# The Landau–Pekar functional from a product state

## Conventions and statement

An electron of charge $-e$ and band mass $m$ moves in an isotropic polar continuum of volume $\Omega$. Electrostatic formulas are in Gaussian form; in SI units $e^2$ stands for the squared elementary charge divided by $4\pi\varepsilon_{\rm vac}$, where $\varepsilon_{\rm vac}$ is the vacuum permittivity. The dimensionless constants $\varepsilon_\infty$ and $\varepsilon_0>\varepsilon_\infty$ are the high-frequency and static dielectric constants, and

$$\frac{1}{\varepsilon^*}=\frac{1}{\varepsilon_\infty}-\frac{1}{\varepsilon_0}.$$

All longitudinal optical modes have the frequency $\omega$, and phonon energy is counted from the phonon vacuum. The Fröhlich Hamiltonian is

$$H=\frac{p^2}{2m}+\sum_{\mathbf k}\hbar\omega\,a_{\mathbf k}^\dagger a_{\mathbf k}+\sum_{\mathbf k}\left(V_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+V_{\mathbf k}^*a_{\mathbf k}^\dagger e^{-i\mathbf k\cdot\mathbf r}\right),\qquad |V_{\mathbf k}|^2=\frac{2\pi e^2\hbar\omega}{\varepsilon^*\Omega k^2}.$$

Sums omit $\mathbf k=0$, and $\Omega\to\infty$ is taken at the end. The ground-state energy $E_{\rm F}$ is the infimum of $\langle H\rangle$ over normalised states.

For every normalised $\psi$ with finite $\int|\nabla\psi|^2d^3r$, the result is

$$E_{\rm F}\le E[\psi]=\frac{\hbar^2}{2m}\int|\nabla\psi|^2d^3r-\frac{e^2}{2\varepsilon^*}\iint\frac{|\psi(\mathbf r)|^2|\psi(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

At fixed $m$, $\varepsilon_\infty$ and $\varepsilon_0$ this functional does not contain $\omega$.

## Route A: coherent displacements in reciprocal space

**Expectation value.** The trial state is $|\psi\rangle\otimes|f\rangle$, where $a_{\mathbf k}|f\rangle=f_{\mathbf k}|f\rangle$ and $\langle f|f\rangle=1$. With

$$\rho_{\mathbf k}=\int|\psi(\mathbf r)|^2e^{i\mathbf k\cdot\mathbf r}\,d^3r,$$

the number operator contributes $|f_{\mathbf k}|^2$, and the electron average replaces $e^{i\mathbf k\cdot\mathbf r}$ by $\rho_{\mathbf k}$. Hence

$$\langle H\rangle=\frac{\hbar^2}{2m}\int|\nabla\psi|^2d^3r+\sum_{\mathbf k}\left(\hbar\omega|f_{\mathbf k}|^2+V_{\mathbf k}\rho_{\mathbf k}f_{\mathbf k}+V_{\mathbf k}^*\rho_{\mathbf k}^*f_{\mathbf k}^*\right).$$

**Minimisation.** Each term of the sum is a complete square plus a constant:

$$\hbar\omega\left|f_{\mathbf k}+\frac{V_{\mathbf k}^*\rho_{\mathbf k}^*}{\hbar\omega}\right|^2-\frac{|V_{\mathbf k}|^2|\rho_{\mathbf k}|^2}{\hbar\omega}.$$

The square vanishes for

$$f_{\mathbf k}=-\frac{V_{\mathbf k}^*\rho_{\mathbf k}^*}{\hbar\omega}.$$

This is the minimum over the complex displacements, since $\hbar\omega>0$. The remaining phonon and interaction energy is

$$-\sum_{\mathbf k}\frac{|V_{\mathbf k}|^2|\rho_{\mathbf k}|^2}{\hbar\omega}=-\frac{2\pi e^2}{\varepsilon^*\Omega}\sum_{\mathbf k}\frac{|\rho_{\mathbf k}|^2}{k^2}.$$

The factor $\omega$ in $|V_{\mathbf k}|^2$ has cancelled the one in the denominator.

**Return to real space.** For $\Omega\to\infty$, $\Omega^{-1}\sum_{\mathbf k}$ becomes $(2\pi)^{-3}\int d^3k$. The Fourier transform of $e^{-\lambda r}/r$ is $4\pi/(k^2+\lambda^2)$, and the limit $\lambda\to0^+$ gives

$$\frac{1}{|\mathbf r-\mathbf r'|}=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,e^{i\mathbf k\cdot(\mathbf r-\mathbf r')}.$$

Multiplying by both densities and integrating yields

$$\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}|\rho_{\mathbf k}|^2=\iint\frac{|\psi(\mathbf r)|^2|\psi(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

The prefactor $2\pi$ is half of $4\pi$, so the lattice term equals $-e^2/(2\varepsilon^*)$ times this double integral. This gives $E[\psi]$. Because it is the expectation value of $H$ in a normalised state, the variational principle gives $E_{\rm F}\le E[\psi]$.

## Route B: the polarisation field in real space

**Coupling and stiffness.** This route starts from dielectric response instead of a prescribed $V_{\mathbf k}$. An electron at $\mathbf r$ produces the displacement field

$$\mathbf D_{\mathbf r}(\mathbf x)=e\,\nabla_{\mathbf x}\frac{1}{|\mathbf x-\mathbf r|},\qquad \nabla\cdot\mathbf D_{\mathbf r}=-4\pi e\,\delta(\mathbf x-\mathbf r).$$

Let the slow longitudinal polarisation $\mathbf P$ be defined by $\mathbf E=\mathbf D/\varepsilon_\infty-4\pi\mathbf P$. Its own electric field is then $-4\pi\mathbf P=-\nabla\varphi$. Integration by parts gives the electron's energy in this field:

$$-e\varphi(\mathbf r)=\frac{1}{4\pi}\int(\nabla\cdot\mathbf D_{\mathbf r})\,\varphi\,d^3x=-\int\mathbf D_{\mathbf r}\cdot\mathbf P\,d^3x.$$

The fast electronic response to the electron contributes a constant, which is included in the band-edge energy and set to zero.

Let the harmonic energy of the slow field be $(\kappa/2)\int P^2d^3x$. For a static source, minimising this energy together with the coupling gives $\mathbf P=\mathbf D/\kappa$. The static law $\mathbf E=\mathbf D/\varepsilon_0$ requires $\mathbf P=\mathbf D/(4\pi\varepsilon^*)$. Therefore

$$\kappa=4\pi\varepsilon^*.$$

**Quantum Hamiltonian.** With $\boldsymbol\Pi$ the momentum density conjugate to $\mathbf P$ and inertia $\mu=\kappa/\omega^2$,

$$H=\frac{p^2}{2m}+\int\left(\frac{\Pi^2}{2\mu}+\frac{\kappa}{2}P^2\right)d^3x-E_{\rm zp}-\int\mathbf D_{\mathbf r}\cdot\mathbf P\,d^3x.$$

Here $E_{\rm zp}$ is the zero-point energy of the free field. A finite set of modes is kept until the end, so that $E_{\rm zp}$ is finite.

This is the Fröhlich Hamiltonian. Its longitudinal field has the expansion

$$\mathbf P(\mathbf x)=\sum_{\mathbf k}\frac{\mathbf k}{k}\sqrt{\frac{\hbar\omega}{2\kappa\Omega}}\left(a_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}+a_{\mathbf k}^\dagger e^{-i\mathbf k\cdot\mathbf x}\right).$$

From $\nabla\varphi=4\pi\mathbf P$, the coefficient of $a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ in $-e\varphi(\mathbf r)$ is

$$V_{\mathbf k}=\frac{4\pi i e}{k}\sqrt{\frac{\hbar\omega}{2\kappa\Omega}},\qquad |V_{\mathbf k}|^2=\frac{2\pi e^2\hbar\omega}{\varepsilon^*\Omega k^2}.$$

**Minimisation over every field state.** Take $|\psi\rangle\otimes|\chi\rangle$, with $\chi$ an arbitrary normalised field state. Averaging over the electron replaces $\mathbf D_{\mathbf r}$ by

$$\bar{\mathbf D}(\mathbf x)=e\nabla u(\mathbf x),\qquad u(\mathbf x)=\int\frac{|\psi(\mathbf r)|^2}{|\mathbf x-\mathbf r|}\,d^3r.$$

Put $\mathbf P=\bar{\mathbf D}/\kappa+\mathbf Q$. The shift is a fixed function, so $\mathbf Q$ and $\boldsymbol\Pi$ have the same commutators as $\mathbf P$ and $\boldsymbol\Pi$. The electron-averaged Hamiltonian becomes

$$\frac{\hbar^2}{2m}\int|\nabla\psi|^2d^3r+\int\left(\frac{\Pi^2}{2\mu}+\frac{\kappa}{2}Q^2\right)d^3x-E_{\rm zp}-\frac{1}{2\kappa}\int\bar D^2d^3x.$$

With a finite set of modes, $\bar{\mathbf D}$ means its projection on that set. The oscillator part has the lowest eigenvalue $E_{\rm zp}$, which cancels the subtraction. The minimising $\chi$ is the displaced vacuum, a coherent state.

**Electrostatic energy.** After the mode cutoff is removed, $\nabla^2u=-4\pi|\psi|^2$ and integration by parts give

$$\frac{1}{2\kappa}\int\bar D^2d^3x=\frac{e^2}{8\pi\varepsilon^*}\int|\nabla u|^2d^3x=\frac{e^2}{2\varepsilon^*}\int|\psi(\mathbf x)|^2u(\mathbf x)\,d^3x.$$

Insertion of $u$ reproduces the double integral and hence $E[\psi]$. The product states are admissible trial states of $H$, so the upper bound follows again. The inertia $\mu$ sets $\omega$ but does not enter the energy of the static displacement; this is the real-space form of the frequency cancellation.

## What each route assumes

Both routes assume a parabolic band with mass $m$, an isotropic continuum, one dispersionless longitudinal branch, harmonic lattice motion and linear coupling. Both use a product of an electron state and a field state. Neither assumes strong coupling: the inequality holds for every positive coupling strength.

- **Route A** takes the Fröhlich matrix element as given. It restricts the phonon factor to coherent states and minimises over their complex amplitudes. It needs no separate model of the polarisation.
- **Route B** takes a local, linear dielectric response with the constants $\varepsilon_\infty$ and $\varepsilon_0$. It assumes that the fast response follows the electron and contributes a constant. It derives the matrix element and leaves the field factor arbitrary; the coherent form is then a result.

## The bound for an electron in AgBr

**Scaled functional.** Define

$$\alpha=\frac{e^2}{\varepsilon^*\hbar}\sqrt{\frac{m}{2\hbar\omega}},\qquad \ell=\sqrt{\frac{\hbar}{2m\omega}}.$$

With lengths in units of $\ell$, let $g^2=\int|\nabla\psi|^2d^3r$ and let $D$ be the Coulomb double integral without its prefactor. Then

$$\frac{E[\psi]}{\hbar\omega}=g^2-\alpha D.$$

**A limit for every product state.** The hydrogen ground-state energy for nuclear charge number $Z$ implies, for any centre $\mathbf r'$,

$$g^2-2Z\int\frac{|\psi(\mathbf r)|^2}{|\mathbf r-\mathbf r'|}\,d^3r\ge-Z^2.$$

The choice $Z=g$ shows that the integral is at most $g$. Averaging over $\mathbf r'$ with weight $|\psi(\mathbf r')|^2$ gives $D\le g$, so

$$\frac{E[\psi]}{\hbar\omega}\ge g^2-\alpha g\ge-\frac{\alpha^2}{4}.$$

For $\alpha<4$, every value of the functional, and also its infimum, therefore lies above $-\alpha\hbar\omega$.

**An explicit value.** The Gaussian $\psi=(\pi s^2)^{-3/4}e^{-r^2/(2s^2)}$ has $g^2=3/(2s^2)$ and $D=\sqrt{2/\pi}/s$. Minimising over $s$ gives

$$s=\frac{3}{\alpha}\sqrt{\frac{\pi}{2}},\qquad \frac{E}{\hbar\omega}=-\frac{\alpha^2}{3\pi}.$$

Since $\alpha^2\hbar\omega=me^4/(2\varepsilon^{*2}\hbar^2)$, this energy is independent of $\omega$.

**The comparison level.** The unitary operator $U=\exp(-i\mathbf r\cdot\sum_{\mathbf k}\mathbf k\,a_{\mathbf k}^\dagger a_{\mathbf k})$ gives

$$U^\dagger HU=\frac{1}{2m}\left(\mathbf p-\sum_{\mathbf k}\hbar\mathbf k\,a_{\mathbf k}^\dagger a_{\mathbf k}\right)^2+\sum_{\mathbf k}\left(\hbar\omega\,a_{\mathbf k}^\dagger a_{\mathbf k}+V_{\mathbf k}a_{\mathbf k}+V_{\mathbf k}^*a_{\mathbf k}^\dagger\right).$$

Use a spatially constant electron factor and a coherent state with amplitudes $-V_{\mathbf k}^*/(\hbar\omega+\hbar^2k^2/2m)$. Their moduli are even in $\mathbf k$, so the mean phonon momentum vanishes. The expectation value is

$$-\sum_{\mathbf k}\frac{|V_{\mathbf k}|^2}{\hbar\omega+\hbar^2k^2/2m}=-\frac{e^2}{\pi\varepsilon^*}\int_0^\infty\frac{dk}{1+\ell^2k^2}=-\alpha\hbar\omega.$$

Thus $-\alpha\hbar\omega$ is also an upper bound to $E_{\rm F}$. For $\alpha<4$ it is lower than every bound from a product state, and no product state is the ground state.

**Numbers.** The values compiled by Rakita (2019) for AgBr at 300 K are $\varepsilon_0=$ 12.5, $\varepsilon_\infty=$ 4.7 and a longitudinal optical wavenumber of 129.9 cm$^{-1}$. They give $1/\varepsilon^*=$ 0.133 and $\hbar\omega=$ 16.1 meV. With an assumed band mass of 0.25 free-electron masses, the model has $\alpha=$ 1.93.

| Energy | In units of $\hbar\omega$ | In meV |
|---|---:|---:|
| Optimal Gaussian, $-\alpha^2\hbar\omega/(3\pi)$ | −0.395 | −6.36 |
| Lower limit to all $E[\psi]$, $-\alpha^2\hbar\omega/4$ | −0.931 | −15.0 |
| Comparison level, $-\alpha\hbar\omega$ | −1.93 | −31.1 |

The infimum of the Landau–Pekar functional lies between the first two entries, and both lie above the third. With these dielectric constants and this phonon frequency, the condition $\alpha<4$ holds for every band mass below 1.07 free-electron masses. The ordering in the model therefore does not depend on the particular mass assumed within that range.

For which coupling strengths does the comparison level lie below every product-state energy? The plot shows the three energies of the table in units of $\hbar\omega$ against $\alpha$, with AgBr marked at $\alpha=$ 1.93 for the assumed band mass of 0.25 free-electron masses. The comparison level is the lowest curve up to $\alpha=4$, where it meets the lower limit to all $E[\psi]$; beyond this point the limit lies lower, and the comparison no longer excludes a product state.

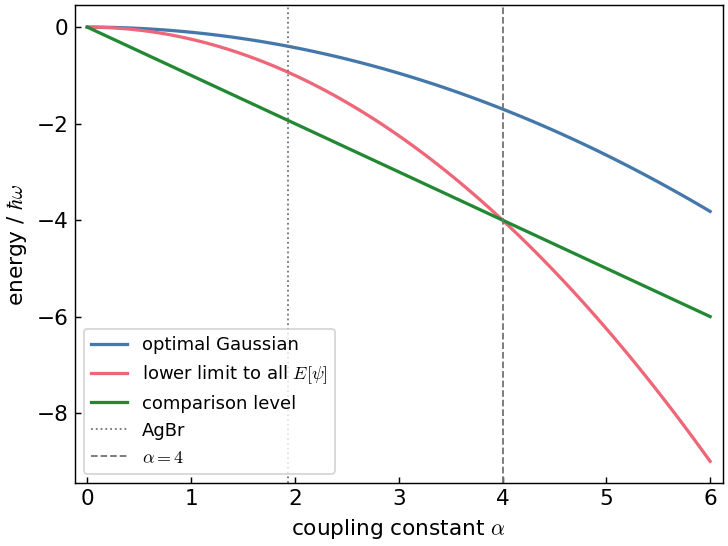

In ordinary length units, the optimal Gaussian has $s=$ 5.99 nm. This is 10.4 times the lattice constant of 5.772 Å listed by Jana (2018).